# Condensation ceiling on etchant pressure over a metal

A metal M is etched by a halogen gas X₂ and carried away as a halide vapour. The same reactants can form a condensed halide MXₙ that covers the metal. The five problems below derive the X₂ pressure at which this becomes possible, connect it to the vapour pressure of the halide, convert it into a limit on the halogen charge, and apply it to copper in chlorine.

**Conventions and premises**

- Gases are ideal, $p$ is the partial pressure of molecular X₂, and $p^\circ$ = 100 kPa is the standard pressure.
- Metal and condensed halide are pure phases. Their chemical potentials are taken as independent of pressure.
- $\Delta G_f^\circ$ is the standard Gibbs energy of forming one mole of condensed MXₙ from the solid metal and *gaseous* X₂ at the temperature $T$ of the process.
- Metal, halide and gas share the temperature $T$. The limits are equilibrium limits: they state which phases are stable, and no rate enters.

## Problem 1: When does the halide begin to be stable?

Find the highest X₂ pressure at which a bare metal surface is in equilibrium with respect to

$$\mathrm{M(s)}+\tfrac n2\,\mathrm{X_2(g)}\rightarrow \mathrm{MX}_n\mathrm{(cond)} .$$

**Solution.** At constant temperature the chemical potential of a gas changes with pressure by $d\mu=V_m\,dp$, where $V_m=RT/p$ is the molar volume of the ideal gas. Integration from $p^\circ$ to $p$ gives

$$\mu_{X_2}=\mu_{X_2}^\circ+RT\ln\frac{p}{p^\circ}.$$

Let $\xi$ moles of halide form while $p$ is held constant. The metal loses $\xi$ moles and the gas loses $n\xi/2$ moles, so the Gibbs energy changes at the rate

$$\frac{dG}{d\xi}=\mu^\circ_{MX_n}-\mu^\circ_M-\frac n2\,\mu_{X_2}
=\Delta G_f^\circ-\frac n2RT\ln\frac{p}{p^\circ}.$$

If this rate is negative, forming halide lowers $G$, and the bare metal is not the equilibrium state. If it is positive, forming halide raises $G$, and any halide present tends to decompose. The bare metal is therefore in equilibrium exactly when $dG/d\xi\ge 0$, which means

$$\boxed{\,p\le p_c=p^\circ\exp\!\left(\frac{2\,\Delta G_f^\circ}{nRT}\right)}$$

The factor $2/n$ appears because one mole of MXₙ consumes $n/2$ moles of X₂. The factor $p^\circ$ turns the dimensionless exponential into a pressure. At $p=p_c$ metal and halide coexist.

## Problem 2: What is the product pressure at the ceiling?

The halide vapour may consist of molecules that contain $m$ formula units, MₘXₘₙ. Find their equilibrium pressure $p_m$ over the bare metal, and evaluate it at $p=p_c$.

**Solution.** The etching reaction is

$$m\,\mathrm{M(s)}+\tfrac{mn}{2}\,\mathrm{X_2(g)}\rightleftharpoons \mathrm{M}_m\mathrm{X}_{mn}\mathrm{(g)},$$

with standard Gibbs energy $\Delta G_g^\circ$ per mole of product molecules. Equilibrium requires

$$\ln\frac{p_m}{p^\circ}=-\frac{\Delta G_g^\circ}{RT}+\frac{mn}{2}\ln\frac{p}{p^\circ}.$$

The same molecule also forms by vaporisation of the condensed halide, $m\,\mathrm{MX}_n\mathrm{(cond)}\rightleftharpoons \mathrm{M}_m\mathrm{X}_{mn}\mathrm{(g)}$. Subtracting the formation of $m$ moles of halide from the etching reaction gives the Gibbs energy of this step,

$$\Delta G_v^\circ=\Delta G_g^\circ-m\,\Delta G_f^\circ ,$$

and hence the saturation pressure

$$p_{\mathrm{sat}}=p^\circ\exp\!\left(-\frac{\Delta G_v^\circ}{RT}\right).$$

Now insert $\ln(p_c/p^\circ)=2\Delta G_f^\circ/(nRT)$ into the etching equilibrium:

$$\ln\frac{p_m(p_c)}{p^\circ}=-\frac{\Delta G_g^\circ}{RT}+\frac{m\,\Delta G_f^\circ}{RT}=-\frac{\Delta G_v^\circ}{RT}=\ln\frac{p_{\mathrm{sat}}}{p^\circ}.$$

At the ceiling the product pressure equals the saturation pressure. Since $p_m$ varies as $p^{mn/2}$, its value at any pressure over bare metal is

$$\boxed{\,p_m=p_{\mathrm{sat}}\left(\frac{p}{p_c}\right)^{mn/2}}$$

Thus $p\le p_c$ and $p_m\le p_{\mathrm{sat}}$ are the same condition. The first says that the metal does not convert directly to halide. The second says that the vapour in equilibrium with the metal does not condense. The argument holds separately for each $m$, so it also holds for the summed pressure of all such molecules.

## Problem 3: How do temperature and a second halide change the ceiling?

(a) Take the enthalpy $\Delta H_f^\circ$ and entropy $\Delta S_f^\circ$ of formation as constant over the temperature range. Find the slope of $\ln p_c$ against $1/T$.

(b) A metal has two condensed halides, MX and MX₂, with formation energies $\Delta G_1^\circ$ and $\Delta G_2^\circ$. Which one sets the limit for the bare metal?

**Solution.** (a) With $\Delta G_f^\circ=\Delta H_f^\circ-T\Delta S_f^\circ$,

$$\ln\frac{p_c}{p^\circ}=\frac{2}{nR}\left(\frac{\Delta H_f^\circ}{T}-\Delta S_f^\circ\right),\qquad
\frac{d\ln p_c}{d(1/T)}=\frac{2\,\Delta H_f^\circ}{nR}.$$

For an exothermic halide the slope is negative, so heating raises the ceiling.

(b) Problem 1 applies to each halide separately, and the bare metal must satisfy both conditions. The lower ceiling decides. The two ceilings are

$$p_{c,1}=p^\circ e^{2\Delta G_1^\circ/RT},\qquad p_{c,2}=p^\circ e^{\Delta G_2^\circ/RT}.$$

MX sets the limit if $\Delta G_1^\circ<\Delta G_2^\circ/2$. The comparison is made per halogen atom, not per mole of halide. Once metal and MX coexist, they hold the gas at $p_{c,1}$. This lies below $p_{c,2}$, so MX₂ does not form at equilibrium while metal remains.

## Problem 4: How much halogen can be admitted?

A rigid chamber with constant gas volume $V$ and uniform temperature $T$ contains excess metal. A charge of $N_0$ moles of X₂ is admitted. Its nominal pressure, before any reaction, is $P_0=N_0RT/V$. After equilibration the halogen is present as X₂, as one vapour species MₘXₘₙ, and possibly as condensed MXₙ. Find the largest $P_0$ that leaves no condensate, and the amount of condensate above it.

**Solution.** Let $N_s$ be the moles of condensed MXₙ. Counting halogen atoms gives

$$2N_0=2N_{X_2}+mn\,N_m+n\,N_s .$$

Multiplication by $RT/(2V)$ turns the gas amounts into pressures:

$$P_0=p+\frac{mn}{2}\,p_m+\frac n2\,\frac{N_sRT}{V}.$$

Without condensate, Problem 2 gives

$$P_0=p+\frac{mn}{2}\,p_{\mathrm{sat}}\left(\frac{p}{p_c}\right)^{mn/2}.$$

The right side rises steadily with $p$, so each charge has one residual pressure $p$. The condition $p\le p_c$ becomes

$$\boxed{\,P_0\le P_{0,c}=p_c+\frac{mn}{2}\,p_{\mathrm{sat}}}$$

For a larger charge, a state without condensate would need $p>p_c$, which Problem 1 excludes. Halide therefore condenses, $p$ stays at $p_c$, and $p_m$ stays at $p_{\mathrm{sat}}$. The balance leaves

$$N_s=\frac{2}{n}\,\frac{(P_0-P_{0,c})V}{RT}.$$

The ceiling $p_c$ thus limits the *residual* X₂ pressure at the metal. The admitted charge has its own limit $P_{0,c}$, because reacted halogen is stored in the product vapour.

## Problem 5: Copper and solid CuCl in chlorine

Apply the results to copper at 500 K. The thermochemical data define a model:

| Process | Assumed enthalpy (kJ/mol) | Assumed entropy (J/(mol K)) |
|---|---:|---:|
| Cu(s) + ½ Cl₂(g) → CuCl(s) | −135 | −55 |
| Cu(s) + Cl₂(g) → CuCl₂(s) | −210 | −145 |
| 3 CuCl(s) → Cu₃Cl₃(g) | 150 | 160 |

These values are taken as constant from 450 K to 550 K. The product vapour is assumed to consist of the trimer Cu₃Cl₃, so $n=1$, $m=3$ and $mn/2=3/2$.

(a) Which chloride sets the ceiling?

(b) Find $p_c$, $p_{\mathrm{sat}}$ and $P_{0,c}$.

(c) A charge with a nominal pressure of 1 Pa is admitted to a closed chamber with excess copper. The gas volume per exposed copper area is $V/A$ = 10 cm. How thick a CuCl layer does equilibrium allow?

**Solution.** (a) At 500 K the formation energy of CuCl is -107.5 kJ/mol, and half that of CuCl₂ is -68.8 kJ/mol. The value for CuCl is lower, so CuCl sets the ceiling. The order is the same throughout the temperature range. Per chlorine atom, CuCl has both the lower enthalpy and the higher entropy of formation, so its Gibbs energy per chlorine atom is lower at every temperature in this range.

(b) With $n=1$ the ceiling is

$$p_c=p^\circ\exp\!\left(\frac{2\Delta G_f^\circ}{RT}\right),$$

which gives 3.46 × 10⁻¹⁸ Pa. By the ideal gas law this corresponds to a mean density of 502 Cl₂ molecules per cubic metre.

The vaporisation energy is 70.0 kJ/mol of trimer, which gives a saturation pressure of 0.00487 Pa. The limit on the charge is

$$P_{0,c}=p_c+\tfrac32\,p_{\mathrm{sat}},$$

or 0.00730 Pa. It exceeds the ceiling on residual chlorine by a factor of 2.11 × 10¹⁵. The same formulas give, across the range:

| $T$ (K) | $p_c$ (Pa) | $p_{\mathrm{sat}}$ (Pa) | $P_{0,c}$ (Pa) |
|---:|---:|---:|---:|
| 450 | 2.54 × 10⁻²¹ | 8.83 × 10⁻⁵ | 1.33 × 10⁻⁴ |
| 500 | 3.46 × 10⁻¹⁸ | 0.00487 | 0.00730 |
| 550 | 1.27 × 10⁻¹⁵ | 0.129 | 0.194 |

All three pressures rise on heating, because forming CuCl is exothermic and vaporising it is endothermic.

How much chlorine gas remains over excess copper as the charge grows? The plot shows the equilibrium residual pressure $p$ against the nominal pressure $P_0$ at 450 K, 500 K and 550 K, with the tiny contribution of $p$ itself to the halogen balance neglected. Each curve rises up to $P_0=P_{0,c}$ and then stays at $p_c$ while further chlorine goes into solid CuCl; heating moves the bend to a larger charge and a higher residual pressure.

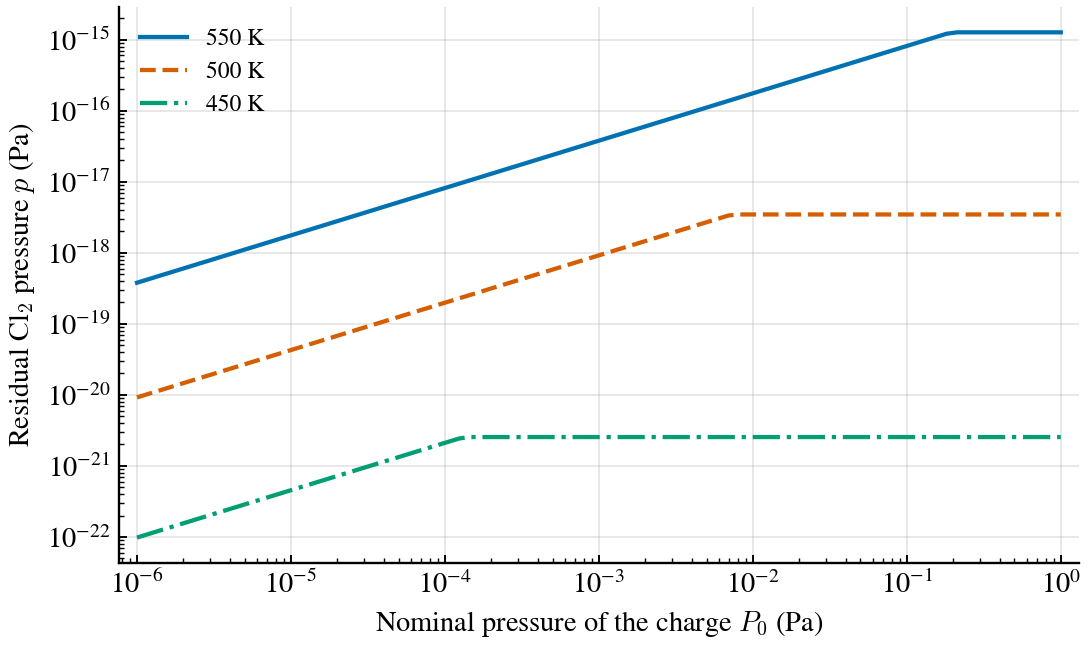

The power law of Problem 2 shows how the product pressure falls below the ceiling. At half the ceiling pressure, the trimer pressure is 0.354 of its saturation value.

(c) The charge exceeds $P_{0,c}$, so CuCl is present at equilibrium. It holds 99.3 percent of the admitted chlorine. Its amount per copper area is

$$\frac{N_s}{A}=\frac{2(P_0-P_{0,c})}{RT}\,\frac VA ,$$

which is 4.78 × 10⁻⁵ mol/m².

The zinc blende cell of CuCl contains four formula units. Its lattice constant at room temperature is $a$ = 5.4202 Å (compiled value, arXiv:1206.3780). If all the condensate forms a dense, uniform layer on the copper, its thickness, counted with this cell volume, is

$$d=\frac{N_s}{A}\,\frac{N_A a^3}{4},$$

or 1.14 nm. In this model a bare copper surface at 500 K requires a residual chlorine pressure no higher than 3.46 × 10⁻¹⁸ Pa. In the closed chamber, that condition is met by a nominal charge of up to 0.00730 Pa.